# Fowler–Guggenheim segregation from one boundary site

A solute S in a metal line M can exchange places with host atoms at a grain boundary. If neighbouring solutes attract, the boundary coverage can jump at one bulk composition. One site with two states, placed in the mean field of its neighbours, gives in closed form the full isotherm, its critical point and the temperature at which the jump has a chosen size.

## Premises and conventions

- The boundary has equivalent sites, each with $Z$ neighbouring boundary sites. Each site holds either M or S. The fraction holding S is the coverage $\theta$.
- The bulk is a large reservoir with solute fraction $x$, in which M and S mix ideally.
- $\Delta G_0$ is the Gibbs energy of exchanging a bulk S atom with a boundary M atom when no boundary neighbour is S. The configurational mixing terms are left out of it. A negative value favours segregation.
- Each pair of neighbouring S atoms in the boundary adds the energy $w$. Attraction means $w<0$.
- Mean field: the occupation of every neighbour is replaced by its average $\theta$.

The logarithm $\ell=\ln[x/(1-x)]$ measures the bulk composition. Since the bulk mixes ideally, taking one S atom from it and returning one M atom contributes $-kT\ell$ to the exchange energy.

The numbers below belong to a model line with assumed $Z$ = 4, assumed $w$ = −60 meV and assumed $\Delta G_0$ = −0.3 eV. Both energies are taken as independent of temperature.

## The smallest model: one site, two states

Give the site weight 1 when it holds M. When it holds S, it feels $Z$ neighbours of average occupation $\theta$, so its weight is

$$a=\frac{x}{1-x}\exp\left[-\frac{\Delta G_0+Zw\theta}{kT}\right].$$

The partition function is $1+a$, and the mean occupation is $a/(1+a)$. Equivalence of the sites requires this occupation to be $\theta$ itself. Hence $\theta/(1-\theta)=a$, or

$$\boxed{\frac{\theta}{1-\theta}=\frac{x}{1-x}\exp\left[-\frac{\Delta G_0+Zw\theta}{kT}\right]}$$

This is the Fowler–Guggenheim segregation isotherm.

For $w<0$, define

$$m=2\theta-1,\qquad T_c=\frac{Z|w|}{4k},\qquad H=\frac12\left[\ell-\frac{\Delta G_0+Zw/2}{kT}\right].$$

Because $\ln[\theta/(1-\theta)]=2\,\mathrm{artanh}\,m$, the isotherm becomes

$$H=\mathrm{artanh}\,m-\frac{T_c}{T}\,m .$$

At fixed temperature, $H$ rises with $x$. The right-hand side is odd in $m$, so the isotherm is symmetric about the point $\theta=1/2$, $H=0$.

## Where the loop begins

The slope is

$$\frac{dH}{dm}=\frac{1}{1-m^2}-\frac{T_c}{T}.$$

The first term has its minimum, 1, at $m=0$. Two cases follow.

- For $T\ge T_c$, $H$ increases strictly with $m$, and each $x$ has one coverage.
- For $T<T_c$, $H$ falls with $m$ between $m=\pm\sqrt{1-T/T_c}$. This falling part is the loop. Its ends lie at

$$\theta_\pm=\frac12\left(1\pm\sqrt{1-\frac{T}{T_c}}\right).$$

At $T=T_c$ both ends meet at $\theta=1/2$, which is the critical coverage. There $H=0$, and $Zw/2=-2kT_c$, so the critical composition $x_c$ obeys

$$\ln\frac{x_c}{1-x_c}=\frac{\Delta G_0}{kT_c}-2 .$$

For the model line, $T_c$ = 696 K and $x_c$ = 9.11 × 10⁻⁴.

## A case solved by hand

At $H=0$ the isotherm has the solution $m=0$. Any other solution obeys

$$\frac{\mathrm{artanh}\,m}{m}=1+\frac{m^2}{3}+\frac{m^4}{5}+\dots=\frac{T_c}{T}.$$

The left side grows from 1 without bound as $|m|$ goes from 0 to 1. Below $T_c$ there is therefore one pair of solutions $\pm m$, and at or above $T_c$ there is none.

The equation gives the temperature directly once the coverages are chosen. Take $\theta=1/10$ and $\theta=9/10$, so that $m=\pm4/5$. Since $\mathrm{artanh}(4/5)=\ln 3$,

$$T=\frac{4}{5\ln 3}\,T_c .$$

For the model line this is 507 K, or 0.728 of $T_c$. The condition $H=0$ then gives $x$ = 6.69 × 10⁻⁵.

Substitution confirms the result. At this temperature and composition the weight of the S state is

$$a=\exp\left[\frac{4T_c}{T}\left(\theta-\frac12\right)\right]=3^{\,5(\theta-1/2)} .$$

For $\theta=1/10,\ 1/2,\ 9/10$ it equals $1/9,\ 1,\ 9$, which are the three values of $\theta/(1-\theta)$. One composition thus has three self-consistent coverages.

The loop ends lie at $\theta_-$ = 0.239 and $\theta_+$ = 0.761. The corresponding compositions are 8.81 × 10⁻⁵ and 5.08 × 10⁻⁵. Between these two compositions the isotherm has three solutions.

The plot below shows $H$ against $\theta$ at three fixed temperatures: that of the case solved by hand, 0.728 of $T_c$, then $T_c$ itself and $5T_c/4$. The coldest curve falls between its loop ends and crosses $H=0$ at the three marked coverages. At $T_c$ the curve is level at $\theta=1/2$, and above $T_c$ it rises throughout.

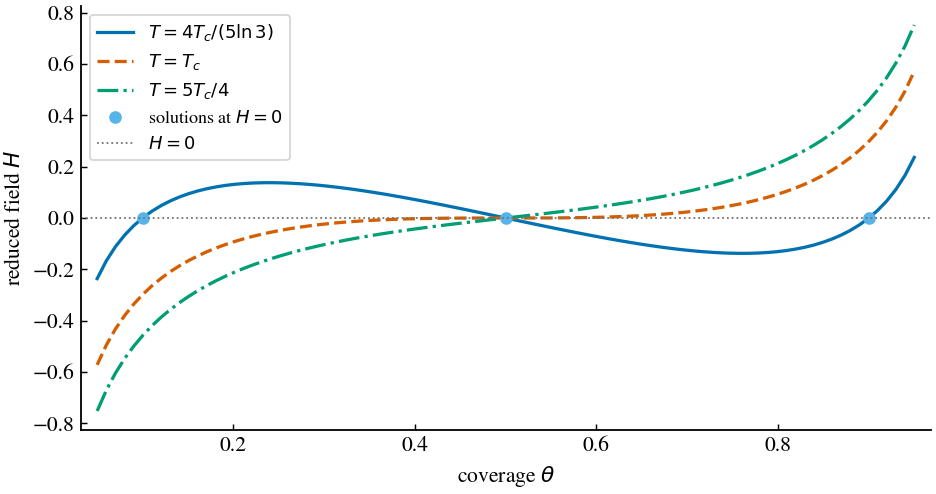

## The general statement for many sites

Consider $N$ sites, with $N$ large. There are $NZ/2$ neighbour pairs, and in mean field a fraction $\theta^2$ of them are S–S pairs. With Stirling's formula for the mixing entropy, the grand potential per site, measured from a boundary holding M alone, is

$$g(\theta)=(\Delta G_0-kT\ell)\theta+\frac{Zw}{2}\theta^2+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Setting $dg/d\theta=0$ gives

$$\Delta G_0+Zw\theta+kT\ln\frac{\theta}{1-\theta}=kT\ell,$$

which is the one-site isotherm. The factor $1/2$ in the energy prevents double counting of pairs. Differentiation removes it, so a single site feels the full field $Zw\theta$.

On any solution of the isotherm, eliminating $\ell$ gives

$$g=kT\ln(1-\theta)-\frac{Zw}{2}\theta^2=-kT\ln(1+a)-\frac{Zw}{2}\theta^2 .$$

The one-site partition function therefore also gives the many-site grand potential, once the doubly counted pair energy is taken off.

The curvature decides which solutions are minima:

$$\frac{1}{kT}\frac{d^2g}{d\theta^2}=\frac{1}{\theta(1-\theta)}+\frac{Zw}{kT}.$$

For the case solved by hand:

| $\theta$ | $a$ | $g$ (meV per site) | curvature divided by $kT$ | character |
|---|---|---|---|---|
| 1/10 | 1/9 | −3.40 | 5.62 | minimum |
| 1/2 | 1 | −0.285 | −1.49 | maximum |
| 9/10 | 9 | −3.40 | 5.62 | minimum |

The outer solutions have the same $g$ and coexist. The middle solution is unstable.

## Why coexistence lies at the centre

Written in $m$, the grand potential is

$$\frac{g}{kT}=C-Hm-\frac{T_c}{2T}m^2+s(m),$$

where $C$ does not depend on $m$, and

$$s(m)=\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}$$

is even in $m$.

1. If $H=0$, then $g$ is even. Below $T_c$ its two minima at $\pm m$ have equal depth.
2. If $H>0$, then $g(-m)-g(m)=2kTHm>0$ for every $m>0$. The lowest minimum therefore lies at $m>0$. There is one minimum on that side, because below $T_c$ the curve is concave up to the loop end and convex beyond it.
3. If $H<0$, the same argument with the sides exchanged puts the lowest minimum at $m<0$.

At or above $T_c$, $g$ is strictly convex and has one minimum. Two coverages therefore coexist precisely when $T<T_c$ and

$$\boxed{\ln\frac{x}{1-x}=\frac{\Delta G_0+Zw/2}{kT}}$$

They are symmetric about $1/2$. At 507 K, raising $x$ through 6.69 × 10⁻⁵ takes the equilibrium coverage of the model line from 1/10 to 9/10.

## What a pair without mean field retains

Now take two sites that neighbour each other and no others, so $Z=1$. Keep their actual occupations instead of the average. With

$$\alpha=\frac{x}{1-x}e^{-\Delta G_0/kT},\qquad b=e^{-w/kT},$$

the four states sum to $\Xi=1+2\alpha+\alpha^2b$. The coverage and its slope are

$$\theta=\frac{\alpha+\alpha^2b}{\Xi},\qquad
\frac{d\theta}{d\ell}=\frac{\alpha(1+2\alpha b+\alpha^2b)}{\Xi^2}>0 .$$

The pair has no loop at any $T>0$. Its coverage is $1/2$ at $\alpha=b^{-1/2}$, that is, at $\ell=(\Delta G_0+w/2)/kT$. This is the mean-field centre for $Z=1$.

The slopes at the centre show where the two treatments part:

$$\left.\frac{d\theta}{d\ell}\right|_{\text{pair}}=\frac{1}{2\left(1+e^{w/2kT}\right)},\qquad
\left.\frac{d\theta}{d\ell}\right|_{\text{mean field}}=\frac{1}{4+w/kT}.$$

They agree through first order in $w/kT$. For $w<0$ and $T>|w|/4k$ the mean-field slope is larger, because $e^y>1+y$ for $y\ne0$. With the same assumed $w$ at 507 K, the slopes are 0.333 for the pair and 0.381 in mean field.

On cooling to $|w|/4k$, here 174 K, the mean-field slope diverges, while the pair slope reaches 0.440.

| Property | One site in mean field | Many sites in mean field | Pair with actual occupations |
|---|---|---|---|
| Centre, $\theta=1/2$ | $kT\ell=\Delta G_0+Zw/2$ | the same | the same with $Z=1$ |
| Loop for $w<0$ | below $Z\lvert w\rvert/4k$ | the same | none |
| Coexisting coverages | found from $g$ with the pair correction | minima of $g$ | none |

The comparison separates two parts of the result. The position of the centre survives in the pair when the actual occupations are kept. The pair's loop appears when each occupation is replaced by its average.